# Does the host's dispersion change the Q of a spaser?

A spaser is a laser whose mode is a localized plasmon of a metal particle. Take a particle much smaller than the wavelength, in a lossless dielectric whose permittivity does not vary with frequency. Its quality factor is then

$$Q_0=\frac{\omega\,\partial_\omega\varepsilon_m'}{2\varepsilon_m''},$$

and its threshold gain is

$$g_{th}=\frac{\omega}{c\,n_d}\,\varepsilon_m''\,\frac{s}{1-s},\qquad s=\mathrm{Re}\,\frac{1}{1-\varepsilon_m/\varepsilon_d}.$$

This guide drops one premise, the **nondispersive dielectric**. The quasistatic limit stays, and the unpumped dielectric stays lossless at the operating frequency.

**Conventions.** Fields vary as $e^{-i\omega t}$, so a positive imaginary part of a relative permittivity $\varepsilon=\varepsilon'+i\varepsilon''$ means loss. Subscripts $m$ and $d$ denote metal and dielectric, $n_d=\sqrt{\varepsilon_d'}$, and $g$ is the gain coefficient of intensity. A free mode has the complex frequency $\omega-i\Gamma$. Its energy decays at the rate $2\Gamma$, and $Q=\omega/(2\Gamma)$.

## Step 1. What the shape fixes

In the quasistatic limit the field is $\mathbf E=-\nabla\phi$ with $\nabla\cdot(\varepsilon\nabla\phi)=0$. Multiply by $\phi^*$ and integrate over all space. For a particle without net charge the surface term at infinity vanishes, which leaves

$$\varepsilon_m U_m+\varepsilon_d U_d=0,\qquad U_j=\int_j|\mathbf E|^2\,dV .$$

The permittivities enter the field equation through their ratio alone, up to a common factor. A given mode of a given shape therefore requires a definite ratio,

$$\frac{\varepsilon_m}{\varepsilon_d}=-\kappa,\qquad \kappa=\frac{U_d}{U_m}>0,\qquad s=\frac{1}{1+\kappa}.$$

So $s$ is the fraction of $\int|\mathbf E|^2dV$ that lies in the metal.

> **Stop and predict.** The dipole mode of a sphere has a uniform field inside and a dipole field outside. What is $\kappa$?

For unit radius, take $\phi=r\cos\theta$ inside and $\phi=\cos\theta/r^2$ outside. The integrals are $U_m=4\pi/3$ and $U_d=8\pi/3$, so $\kappa=2$ and $s=1/3$.

## Step 2. Where the assumption enters

A decaying mode must meet the same shape condition at its complex frequency:

$$\varepsilon_m(\omega-i\Gamma)+\kappa\,\varepsilon_d(\omega-i\Gamma)=0 .$$

Let the metal loss be weak, and keep terms of first order in $\varepsilon_m''$ and $\Gamma$:

$$\varepsilon_m(\omega-i\Gamma)\approx\varepsilon_m'+i\varepsilon_m''-i\Gamma\,\partial_\omega\varepsilon_m',$$

$$\varepsilon_d(\omega-i\Gamma)\approx\varepsilon_d-i\Gamma\,\partial_\omega\varepsilon_d .$$

The real part gives $\varepsilon_m'=-\kappa\varepsilon_d$, which fixes $\omega$.

> **Stop and predict.** Which term disappears from the imaginary part if the dielectric is nondispersive?

The imaginary part reads

$$\varepsilon_m''-\Gamma\left(\partial_\omega\varepsilon_m'+\kappa\,\partial_\omega\varepsilon_d\right)=0 .$$

The assumption removes $\kappa\,\partial_\omega\varepsilon_d$. What remains is $\Gamma=\varepsilon_m''/\partial_\omega\varepsilon_m'$, and this gives $Q_0$.

## Step 3. Restore the missing term

With the slope of the dielectric kept,

$$Q=\frac{\omega\left(\partial_\omega\varepsilon_m'+\kappa\,\partial_\omega\varepsilon_d\right)}{2\varepsilon_m''}=Q_0(1+\delta),\qquad \delta=\kappa\,\frac{\partial_\omega\varepsilon_d}{\partial_\omega\varepsilon_m'} .$$

> **Stop and predict.** The shape number $\kappa$ has appeared in $Q$. Has $Q$ lost its independence of geometry?

Use the real part of the mode condition, $\kappa=|\varepsilon_m'|/\varepsilon_d$:

$$\boxed{\;\delta=\frac{|\varepsilon_m'|}{\varepsilon_d}\,\frac{\partial_\omega\varepsilon_d}{\partial_\omega\varepsilon_m'}\;}$$

Everything on the right is a material function at $\omega$. Two shapes tuned to the same frequency in the same materials still have the same $Q$. Geometry independence survives, with a new value of $Q$.

**A second route through the energy.** The Brillouin formula for the mean electric energy, applied at weak loss, is

$$W=\frac{\varepsilon_0}{4}\int\partial_\omega(\omega\varepsilon')\,|\mathbf E|^2dV .$$

Since $\int\varepsilon'|\mathbf E|^2dV=0$ for the mode, what remains is

$$W=\frac{\varepsilon_0\omega}{4}\left(\partial_\omega\varepsilon_m'\,U_m+\partial_\omega\varepsilon_d\,U_d\right).$$

The magnetic energy vanishes in the quasistatic limit. The dissipated power is $P=\tfrac12\varepsilon_0\omega\varepsilon_m''U_m$, and $\omega W/P$ reproduces the corrected $Q$. The correction $\delta$ is thus the ratio of the second term in $W$ to the first.

## Step 4. Put it in terms of the group index

The group index of the dielectric is $n_g=n_d+\omega\,\partial_\omega n_d$. Because $\varepsilon_d=n_d^2$,

$$\frac{\omega\,\partial_\omega\varepsilon_d}{\varepsilon_d}=2\left(\frac{n_g}{n_d}-1\right).$$

For the metal take a Drude model with background permittivity $\varepsilon_\infty$, plasma frequency $\omega_p$ and collision rate $\gamma$:

$$\varepsilon_m=\varepsilon_\infty-\frac{\omega_p^2}{\omega^2+i\gamma\omega}.$$

Its real and imaginary parts are

$$\varepsilon_m'=\varepsilon_\infty-\frac{\omega_p^2}{\omega^2+\gamma^2},\qquad \varepsilon_m''=\frac{\omega_p^2\gamma}{\omega(\omega^2+\gamma^2)} .$$

Differentiate the real part, and use $\omega_p^2/(\omega^2+\gamma^2)=\varepsilon_\infty+|\varepsilon_m'|$ for negative $\varepsilon_m'$:

$$\omega\,\partial_\omega\varepsilon_m'=\frac{2(\varepsilon_\infty+|\varepsilon_m'|)}{1+\gamma^2/\omega^2}.$$

Two results follow:

$$Q_0=\frac{\omega/\gamma}{1+\gamma^2/\omega^2},$$

$$\boxed{\;\delta=\left(\frac{n_g}{n_d}-1\right)\frac{|\varepsilon_m'|}{\varepsilon_\infty+|\varepsilon_m'|}\left(1+\frac{\gamma^2}{\omega^2}\right)\;}$$

For $\gamma\ll\omega$ the first becomes $Q_0\approx\omega/\gamma$.

> **Stop and predict.** With normal dispersion, $n_g>n_d$, and $\gamma\ll\omega$, can $\delta$ exceed $n_g/n_d-1$?

It cannot if $|\varepsilon_m'|\gamma^2/\omega^2<\varepsilon_\infty$, because the product of the last two factors is then below one. The relative excess of group index over refractive index is an upper bound under that condition.

## Step 5. The nanorod

The setting is a gold nanorod in InGaAs at a free-space wavelength of 1550 nm, or a photon energy of 0.800 eV. It is represented by a model: a prolate Drude spheroid in a dielectric with a single lossless oscillator,

$$\varepsilon_d(\omega)=1+\frac{B}{1-\omega^2/\omega_0^2}.$$

All the optical parameters are assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| $\varepsilon_\infty$ | 9 |
| $\hbar\omega_p$ | 9 eV |
| $\hbar\gamma$ | 0.07 eV |
| $B$ | 10 |
| $\hbar\omega_0$ | 2.5 eV |

Differentiating the oscillator formula gives

$$\omega\,\partial_\omega\varepsilon_d=\frac{2B\,\omega^2/\omega_0^2}{(1-\omega^2/\omega_0^2)^2}.$$

The model then has these values at the operating frequency:

| Quantity | Value |
|---|---|
| $\varepsilon_m'$ | −117 |
| $\varepsilon_m''$ | 11.0 |
| $\varepsilon_d$ | 12.1 |
| $n_d$ | 3.48 |
| $n_g$ | 3.85 |
| $\kappa$ | 9.61 |
| $s$ | 0.0943 |

What rod fits this frequency? For the long-axis mode of a spheroid, $s$ equals the depolarization factor

$$L=\frac{1-e^2}{e^2}\left(\frac{\operatorname{artanh}e}{e}-1\right),$$

where $e$ is the eccentricity. Solving $L=s$ gives a ratio of length to diameter of 3.36. The absolute size does not enter, because the quasistatic limit has been kept.

> **Stop and predict.** Estimate $\delta$ from $n_g$ and $n_d$ in the table before reading on.

The bound $n_g/n_d-1$ is 10.5 percent, and the full formula gives a correction of **9.79 percent**:

| | Nondispersive dielectric | Dispersive dielectric |
|---|---|---|
| $Q$ | 11.3 | 12.5 |
| Energy lifetime $Q/\omega$ (fs) | 9.33 | 10.2 |

**Check the expansion.** Solve the complex-frequency condition of Step 2 numerically for the full model, without expanding in the loss. The root gives $Q=$ 12.6, within 2 percent of the first-order value.

For a nondispersive dielectric the same condition reduces to $\Omega^2+i\gamma\Omega=\omega^2+\gamma^2$ for the complex frequency $\Omega$. Its root gives $Q=\sqrt{\omega^2+3\gamma^2/4}\,/\gamma$, or 11.5. The ratio of the two unexpanded values is 1.098, against $1+\delta=$ 1.098.

## Step 6. What happens to the threshold?

> **Stop and predict.** The corrected mode keeps its energy longer. Does it need less gain to lase?

Pump the dielectric so that $\varepsilon_d''<0$, with $\varepsilon_d'$ and its slope held fixed. At threshold $\Gamma=0$, so the mode condition is evaluated at a real frequency, where no derivative appears:

$$\varepsilon_m''+\kappa\,\varepsilon_d''=0\quad\Rightarrow\quad \varepsilon_d''=-\varepsilon_m''\,\frac{s}{1-s}.$$

For a sphere this is $\varepsilon_d''=-\varepsilon_m''/2$. With $|\varepsilon_d''|\ll\varepsilon_d'$, the gain coefficient is $g=-\omega\varepsilon_d''/(c\,n_d)$, which returns the opening formula for $g_{th}$. For the model rod it is 1.33 × 10⁴ cm⁻¹, with or without the slope of $\varepsilon_d$.

The longer lifetime brings no saving because dispersion slows gain and loss alike. Below threshold, the imaginary part of the mode condition gives, to first order,

$$2\Gamma=\frac{2(\varepsilon_m''+\kappa\varepsilon_d'')}{\partial_\omega\varepsilon_m'+\kappa\,\partial_\omega\varepsilon_d'}=\frac{\omega}{Q}\left(1-\frac{g}{g_{th}}\right).$$

The slopes stand in the denominator. They scale the rate and leave its zero in place.

## Try it yourself

Replace the rod by a sphere of the same model metal in the same model dielectric, still assumed lossless. Its frequency is no longer prescribed. Will $\delta$ be the same as for the rod?

**Solution.** The sphere has $\kappa=2$. Solving $\varepsilon_m'(\omega)+2\varepsilon_d(\omega)=0$ gives a photon energy of 1.41 eV. The slopes at that energy give $\delta=$ 34.3 percent, more than for the rod. They raise $Q$ from 20.2 to 27.1.

This agrees with Step 3. At a prescribed frequency the shape drops out of $Q$. If the materials are prescribed and the frequency is left free, the shape selects the frequency, and the frequency selects both $Q_0$ and $\delta$.

The corrected $Q$ is compared here with the nondispersive $Q_0$ as the photon energy varies, with the material parameters of Step 5 held fixed and the shape tuned to each energy. Both rise with photon energy, but $Q$ rises faster, so the gap between them is wider at the sphere's 1.41 eV than at the rod's 0.800 eV.

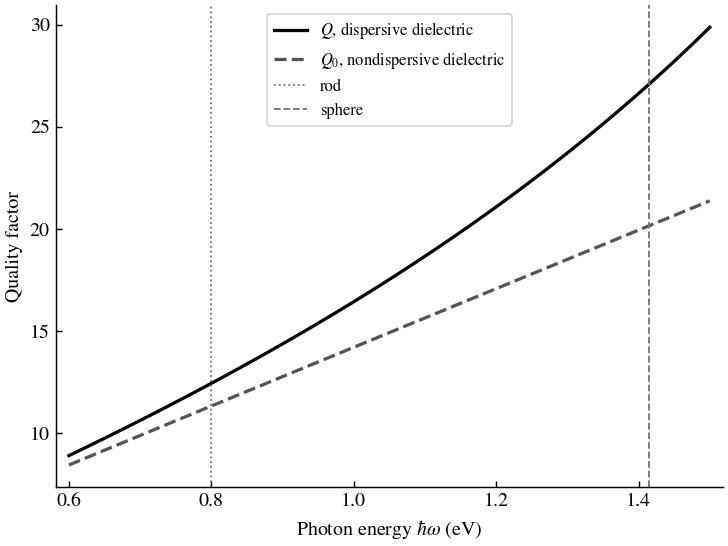

